Dear colleague,

One surface site is enough to show how methyl loss turns a long trimethylgallium dose into GaAs overgrowth. Take a site that is open at the start of the dose and needs one Ga atom to complete its layer. During the dose the temperature and the precursor pressure are constant, and no arsenic is supplied.

The site has two states. While open, it adsorbs a Ga alkyl at rate $a$; this deposits one Ga atom and leaves the site blocked by methyl. While blocked, it loses its methyl at rate $d>0$ and reopens, ready for another Ga atom. With $p$ and $q=1-p$ the probabilities of open and blocked,
\begin{equation}
\frac{d}{dt}\begin{pmatrix}p\\q\end{pmatrix}
=\begin{pmatrix}-a&d\\a&-d\end{pmatrix}
\begin{pmatrix}p\\q\end{pmatrix},\qquad p(0)=1 .
\end{equation}
The matrix has eigenvector $(d,a)^T$ with eigenvalue $0$ and $(1,-1)^T$ with eigenvalue $-(a+d)$. Matching the initial state gives
\begin{equation}
p(t)=\frac{d}{a+d}+\frac{a}{a+d}\,e^{-(a+d)t}.
\end{equation}
Ga arrives at the mean rate $a\,p$, so the mean number deposited in a dose $t$ is
\begin{equation}
N(t)=a\int_0^t p(s)\,ds=\frac{a\,d\,t}{a+d}+\frac{a^2}{(a+d)^2}\left[1-e^{-(a+d)t}\right].
\end{equation}

The site has received its first atom with probability $1-e^{-at}$. Every later atom is overgrowth, whose mean number is therefore
\begin{equation}
E(t)=N(t)-\left(1-e^{-at}\right).
\end{equation}
As $d\to0$, $N\to1-e^{-at}$ and $E\to0$: without methyl loss the dose is self-limiting.

For numbers, take the assumed rates $a=1\,\mathrm{s^{-1}}$ and $d=0.05\,\mathrm{s^{-1}}$. The model then gives:

\begin{center}
\begin{tabular}{ccc}
dose (s) & $N$ & $E$\\
\hline
10 & 1.383 & 0.383\\
20 & 1.859 & 0.859
\end{tabular}
\end{center}

A direct count checks the integral. Label the site by the number $m$ of events so far, adsorptions and reopenings together. The events alternate, with rate $a$ out of even $m$ and $d$ out of odd $m$, and state $m$ holds $\lceil m/2\rceil$ Ga atoms. Averaging over the first 30 states gives 1.383195 atoms for the 10 s dose; the closed form gives 1.383195.

The general statement concerns a surface of $M$ initially open sites, each with these same rates. Mean numbers add, so the surface deposits $M\,N(t)$ atoms, or $N(t)$ per initially open site. The one-site result is thus the general one, with no correction for small $M$.

For a long dose, $(a+d)t\gg1$, the exponential drops out and
\begin{equation}
N(t)\simeq St+b,\qquad S=\frac{ad}{a+d},\qquad b=\left(\frac{a}{a+d}\right)^2 .
\end{equation}
Since $1/S=1/a+1/d$, each further atom costs one mean wait for methyl loss and one for adsorption. Here $S=0.0476\,\mathrm{s^{-1}}$ and $b=0.907$.

How long must a dose be before the straight line describes it? The plot compares $N(t)$ with $St+b$ and with the first-atom probability $1-e^{-at}$, for $a=1\,\mathrm{s^{-1}}$ and $d=0.05\,\mathrm{s^{-1}}$. Within a few seconds $N$ joins the line and keeps rising, while the first-atom curve levels off at one; the gap between $N$ and that curve is the overgrowth $E$.

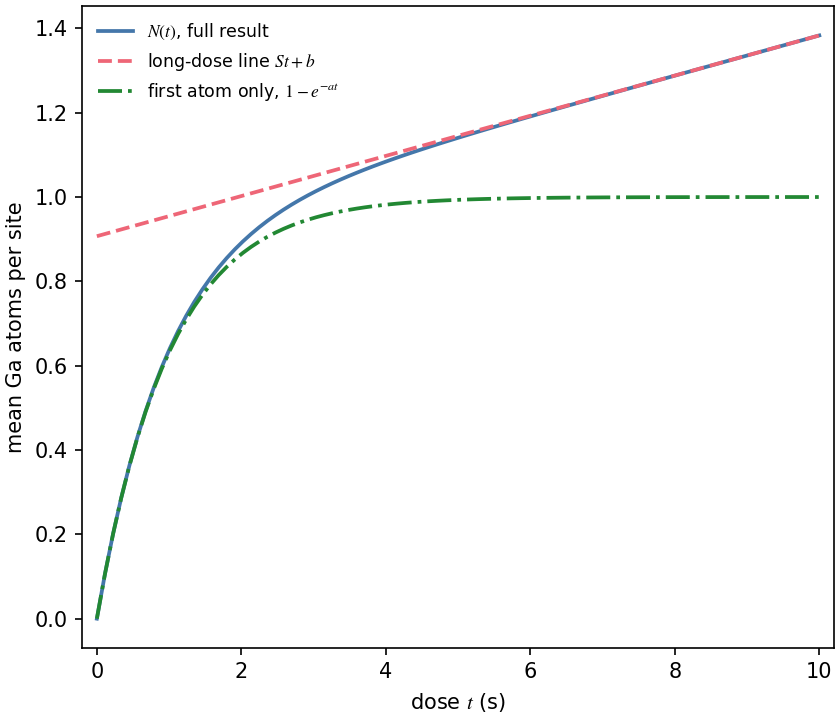

If you fit a straight line to your long-dose data, normalised per initially open site, the model returns both rates:
\begin{equation}
d=\frac{S}{\sqrt b},\qquad a=\frac{S}{1-\sqrt b}.
\end{equation}
The slope measures the continuing overgrowth, and the intercept separates methyl loss from adsorption.